## How long does a Ti barrier between Cu and Si last when it is consumed from both faces?

### Question

A planar Ti film of thickness $L$ = 40 nm lies between thick layers of Cu and Si. From time $t=0$ the stack is held at $T$ = 650 K. The film is a sacrificial barrier: it reacts with both neighbours, and its lifetime $t_*$ is defined as the time at which no unreacted Ti is left. During the anneal the sequence of layers is

$$\text{Cu}\;\big|\;\text{product 1}\;\big|\;\text{unreacted Ti}\;\big|\;\text{product 2}\;\big|\;\text{Si}.$$

The following model is assumed.

1. At each face a single compound $\mathrm{TiM}_\nu$ grows as a dense planar layer from zero thickness. M is Cu at face 1 and Si at face 2. The compound has a fixed composition and a volume $\Omega$ per formula unit.
2. M diffuses through the compound, whose Ti atoms stay on their sites. The flux of M relative to these sites is $J=-(nD/k_BT)\,\partial\mu/\partial z$, where $n$ is the number density of M and $\mu$ its chemical potential per atom. The diffusion coefficient $D=D_0e^{-Q/k_BT}$ is uniform within each layer.
3. Every interface is in local equilibrium. The unreacted Cu, Ti and Si stay pure, and the chemical potentials contain no stress or interface terms.
4. The reaction $\mathrm{Ti}+\nu\,\mathrm{M}\to\mathrm{TiM}_\nu$ lowers the Gibbs energy by $g>0$ per Ti atom.
5. The volumes and the parameters $g$, $D_0$ and $Q$ are independent of temperature.

The volume per atom of unreacted Ti is assumed to be $\Omega_{\rm Ti}$ = 0.018 nm³. All entries of the table are assumed as well, so the results belong to this model of the stack.

| Assumed parameter | Face 1 (Cu side) | Face 2 (Si side) |
|---|---|---|
| M atoms per Ti atom, $\nu$ | 1 | 2 |
| Volume per formula unit, $\Omega$ | 0.03 nm³ | 0.04 nm³ |
| Gibbs energy released, $g$ | 0.2 eV | 1.4 eV |
| Prefactor, $D_0$ | 0.0001 cm²/s | 0.001 cm²/s |
| Activation energy, $Q$ | 1.5 eV | 1.8 eV |

**(a)** Show that the Ti thickness consumed at face $i$ is $\sqrt{k_it}$, and find $k_1$ and $k_2$.

**(b)** Find the lifetime, the thickness of Ti taken from each side, and the final thicknesses of the product layers.

**(c)** How much Ti is left after 3600 s? How thick must the film be to last $t_{\rm req}$ = 36000 s?

**(d)** Find the apparent activation energy of the lifetime, and the temperature at which the original film lasts for $t_{\rm req}$.

For (b) I added the two rate constants, as for two parallel channels, and got $L^2/(k_1+k_2)$. Is that right? If not, what should be added?

### Answer

The consumed thicknesses add, and each of them is proportional to the square root of its rate constant. The lifetime is therefore $L^2/(\sqrt{k_1}+\sqrt{k_2})^2$, which for your data is 4.33 h. The derivation starts with a single face, for which I drop the index $i$.

#### (a) The parabolic law at one face

Let $w$ be the thickness of the product layer. The coordinate $z$ runs from $z=0$, where the layer touches pure M, to $z=w$, where it touches the unreacted Ti.

**Driving force.** Write $\mu_{\rm M}^0$ and $\mu_{\rm Ti}^0$ for the chemical potentials of the pure elements and $G$ for the Gibbs energy of the compound per formula unit. By premise 4,

$$g=\mu_{\rm Ti}^0+\nu\mu_{\rm M}^0-G.$$

At $z=0$, equilibrium with pure M gives $\mu(0)=\mu_{\rm M}^0$. At $z=w$ the compound is in equilibrium with pure Ti, so that $\mu_{\rm Ti}^0+\nu\mu(w)=G$. Eliminating $G$ gives the drop in chemical potential across the layer:

$$\mu(0)-\mu(w)=\frac{g}{\nu}.\tag{1}$$

**Flux.** Since the composition is fixed, M cannot accumulate inside the layer, and $J$ is independent of $z$. With uniform $n$ and $D$, the chemical potential then falls linearly, with slope $-g/(\nu w)$. The density of M atoms is $n=\nu/\Omega$, so

$$J=\frac{\nu}{\Omega}\,\frac{D}{k_BT}\,\frac{g}{\nu w}=\frac{Dg}{\Omega\,k_BT\,w}.\tag{2}$$

**Growth.** Every $\nu$ atoms of M that reach the Ti form one formula unit and add a volume $\Omega$ to the layer. Hence

$$\frac{dw}{dt}=\frac{\Omega}{\nu}J=\frac{Dg}{\nu k_BT\,w}.$$

Multiplying by $2w$ and integrating from $w(0)=0$ gives

$$w^2=\kappa t,\qquad \kappa=\frac{2Dg}{\nu k_BT}.\tag{3}$$

**Consumption of Ti.** Per unit area the layer holds $w/\Omega$ atoms of Ti. Before reacting, these atoms made up a thickness $x=\Omega_{\rm Ti}\,w/\Omega$ of the film. Restoring the index,

$$x_i=\sqrt{k_it},\qquad k_i=\left(\frac{\Omega_{\rm Ti}}{\Omega_i}\right)^2\kappa_i=\left(\frac{\Omega_{\rm Ti}}{\Omega_i}\right)^2\frac{2D_ig_i}{\nu_ik_BT}.\tag{4}$$

The convention here is $x_i^2=k_it$, with the factor 2 included in $k_i$. The volume ratio and $g_i/k_BT$ are pure numbers, so $k_i$ has the unit of $D_i$, an area per time.

**Numbers.** At 650 K the thermal energy is $k_BT$ = 0.05601 eV. The diffusion coefficients are

$D_1$ = 0.0001 cm²/s × exp(−26.78) = 2.34 × 10⁻¹⁶ cm²/s,

$D_2$ = 0.001 cm²/s × exp(−32.14) = 1.11 × 10⁻¹⁷ cm²/s.

Equations (3) and (4) then give:

| Quantity | Face 1 (Cu side) | Face 2 (Si side) |
|---|---|---|
| $D$ | 0.0234 nm²/s | 0.00111 nm²/s |
| $2g/(\nu k_BT)$ | 7.14 | 25.0 |
| $\kappa$ | 0.167 nm²/s | 0.0276 nm²/s |
| $\Omega_{\rm Ti}/\Omega$ | 0.600 | 0.450 |
| $k$ | **0.0602 nm²/s** | **0.00560 nm²/s** |

The Si side has the larger driving force, but its smaller diffusion coefficient makes it the slower face: $k_1/k_2$ = 10.8.

#### (b) Both faces together

As long as some Ti remains, it fixes the chemical potential of Ti at $\mu_{\rm Ti}^0$ on both inner interfaces. By premise 3 it also takes up no Cu or Si that could pass to the opposite face. Equations (1) and (2) for one layer thus contain nothing that depends on the other layer, and the two reactions are independent.

The thickness of unreacted Ti is

$$\ell(t)=L-x_1-x_2=L-\left(\sqrt{k_1}+\sqrt{k_2}\right)\sqrt t.\tag{5}$$

It decreases monotonically and reaches zero at

$$\boxed{t_*=\frac{L^2}{\left(\sqrt{k_1}+\sqrt{k_2}\right)^2}}\tag{6}$$

With $\sqrt{k_1}$ = 0.2454 nm/√s and $\sqrt{k_2}$ = 0.0748 nm/√s,

$t_*$ = (40 nm)² / (0.3202 nm/√s)² = **1.56 × 10⁴ s = 4.33 h**.

**Where the fronts meet.** The ratio $x_1/x_2=\sqrt{k_1/k_2}$ is constant in time, so face $i$ accounts for a fixed fraction of the consumed Ti:

$$f_i=\frac{\sqrt{k_i}}{\sqrt{k_1}+\sqrt{k_2}},\qquad f_1+f_2=1.\tag{7}$$

Here $f_1$ = 0.766 and $f_2$ = 0.234. At $t_*$ we have $x_i=f_iL$, so the Cu side has taken **30.7 nm** of the film and the Si side **9.34 nm**. The product layers, of thickness $w_i=(\Omega_i/\Omega_{\rm Ti})x_i$, are then **51.1 nm** and **20.8 nm** thick.

Their sum exceeds $L$ because the compounds contain Cu and Si in addition to the Ti and have $\Omega_i>\Omega_{\rm Ti}$. The constants in (6) must therefore be those for consumed Ti. Inserting the growth constants $\kappa_i$ would give 4830 s, the earlier time at which the two product layers together reach the thickness $L$.

**Check by counting atoms.** From (2), the Cu flux at the end of the film's life is $J_1(t_*)$ = 0.0546 nm⁻² s⁻¹. It varies as $t^{-1/2}$, so the number of Cu atoms delivered per unit area is

$$\int_0^{t_*}J_1\,dt=2J_1(t_*)\,t_*,$$

or 1700 nm⁻². The number needed to react with the Ti lost on that side is $\nu_1x_1/\Omega_{\rm Ti}$ = 1700 nm⁻², in agreement.

#### Why the rate constants do not add

Let $s=x_1+x_2$ be the total consumed thickness. The quantities that add as parallel channels are the two rates of consumption:

$$\frac{ds}{dt}=\frac{k_1}{2x_1}+\frac{k_2}{2x_2}.$$

Your formula is the solution of $ds/dt=(k_1+k_2)/2s$, which has the total $s$ in both denominators. That would make each reaction slow down in response to the Ti consumed at both faces. A Cu atom, however, crosses product 1 and never enters product 2. Since $x_1<s$ and $x_2<s$, your equation underestimates both rates.

Squaring $s=(\sqrt{k_1}+\sqrt{k_2})\sqrt t$ shows the missing term:

$$s^2=\left(k_1+k_2+2\sqrt{k_1k_2}\right)t.$$

Your time $t_{\rm add}=L^2/(k_1+k_2)$ is therefore too long by the factor

$$\frac{t_{\rm add}}{t_*}=1+\frac{2\sqrt{k_1k_2}}{k_1+k_2}=2-\frac{\left(\sqrt{k_1}-\sqrt{k_2}\right)^2}{k_1+k_2}.\tag{8}$$

For positive rate constants, the first form shows that the factor exceeds 1. The second shows that it is at most 2, with equality at $k_1=k_2$. For your data $t_{\rm add}$ = 6.75 h, and the factor is 1.56.

Equation (6) can also be written in terms of the lifetimes $t_i=L^2/k_i$ that the film would have if it were attacked from one face alone:

$$\frac{1}{\sqrt{t_*}}=\frac{1}{\sqrt{t_1}}+\frac{1}{\sqrt{t_2}}.$$

These lifetimes are $t_1$ = 7.38 h and $t_2$ = 79.4 h. From (6) and (7), $t_*=f_1^2t_1$. Thus the Si side, whose rate constant is 9.3 % of that of the Cu side, shortens the lifetime by $1-f_1^2$ = 41 % relative to $t_1$.

The thickness $\ell$ of unreacted Ti is plotted against time for $L$ = 40 nm and $T$ = 650 K, with the film attacked from both faces and from each face alone. The losses at the two faces add, so the film is gone at $t_*$ = 4.33 h, although the Si side alone would have taken only 9.34 nm by then. The curve obtained by adding the rate constants stays close to that for the Cu side alone and reaches zero only at 6.75 h, so it misses most of the effect of the Si side.

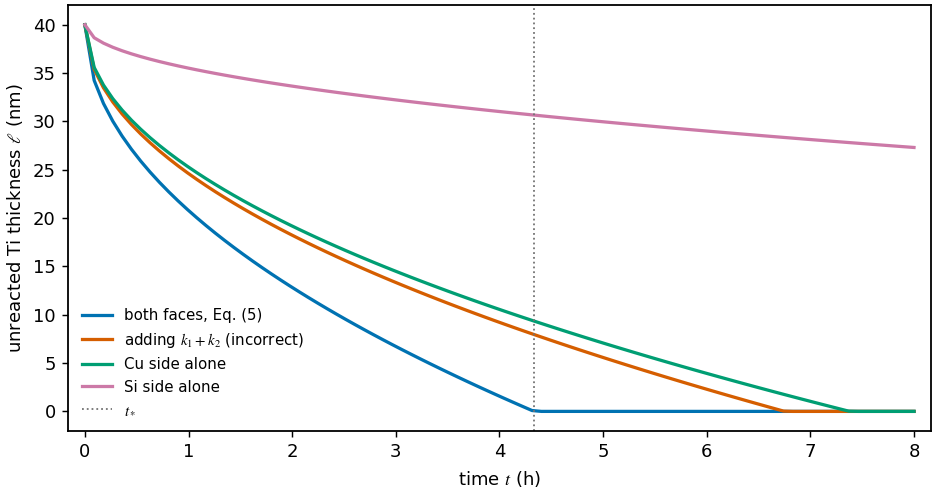

#### (c) Remaining and required thickness

Substituting (6) into (5) gives

$$\ell(t)=L\left(1-\sqrt{t/t_*}\right).\tag{9}$$

Half of the film is gone after a quarter of its lifetime. After 3600 s the elapsed fraction of the lifetime is $t/t_*$ = 0.231, and

$\ell$ = 40 nm × (1 − 0.480) = **20.8 nm**.

The film lasts at least a time $t_{\rm req}$ if $t_*\ge t_{\rm req}$. By (6) this requires

$$L\ge L_{\min}=\left(\sqrt{k_1}+\sqrt{k_2}\right)\sqrt{t_{\rm req}},$$

so that

$L_{\min}$ = 0.3202 nm/√s × 189.7 √s = **60.8 nm**.

A film sized with $k_1+k_2$ would be 48.7 nm thick. By (8) it would be exhausted after 6.42 h, short of the required 10 h.

#### (d) Dependence on temperature

Taking the logarithm of (6) and differentiating gives the sensitivity of the lifetime to each rate constant:

$$\frac{\partial\ln t_*}{\partial\ln k_i}=-\frac{\sqrt{k_i}}{\sqrt{k_1}+\sqrt{k_2}}=-f_i.$$

Put $\beta=1/k_BT$ and define the apparent activation energy as $E_{\rm app}=d\ln t_*/d\beta$ at fixed $L$. By (4) and premise 5, $k_i\propto\beta e^{-\beta Q_i}$, so $d\ln k_i/d\beta=k_BT-Q_i$. The chain rule, together with $f_1+f_2=1$, then gives

$$E_{\rm app}=f_1Q_1+f_2Q_2-k_BT.\tag{10}$$

Each activation energy is weighted by the fraction of the film that its reaction consumes. The term $-k_BT$ comes from the factor $1/k_BT$ in the flux law. At 650 K,

$E_{\rm app}$ = 0.766 × 1.5 eV + 0.234 × 1.8 eV − 0.0560 eV = **1.51 eV**.

Since $Q_1<Q_2$, equation (10) gives $E_{\rm app}\ge Q_1-k_BT$, which is positive at 650 K and at every lower temperature. The lifetime therefore grows monotonically on cooling, and a single temperature $T'<T$ gives $t_*=t_{\rm req}$. It solves

$$\sqrt{k_1(T')}+\sqrt{k_2(T')}=\frac{L}{\sqrt{t_{\rm req}}},$$

where

$$k_i(T')=k_i(T)\,\frac{T}{T'}\exp\left[-\frac{Q_i}{k_B}\left(\frac1{T'}-\frac1T\right)\right].$$

A first estimate holds $E_{\rm app}$ at its value at $T$:

$$\frac1{T'}\approx\frac1T+\frac{k_B}{E_{\rm app}}\ln\frac{t_{\rm req}}{t_*(T)}.$$

With $\ln[t_{\rm req}/t_*(T)]$ = 0.836 this gives 630.50 K. Solving the full equation numerically gives $T'$ = **630.48 K**, which is 19.5 K below the original temperature.

At $T'$ the rate constants are $k_1$ = 0.0271 nm²/s and $k_2$ = 0.00213 nm²/s. The Cu side now takes the larger fraction $f_1$ = 0.781, because cooling slows the reaction with the higher activation energy more strongly.

#### Range of validity

Equation (6) uses a planar film, a constant temperature, reservoirs of Cu and Si that do not run out, and two independent reactions that each follow $x_i^2=k_it$ from zero thickness. Premises 1 to 4 supply the parabolic law, the independence and the expression (4) for $k_i$, and premise 5 enters in part (d). Equations (5) and (9) hold for $0\le t\le t_*$, since the boundary condition behind (1) requires unreacted Ti.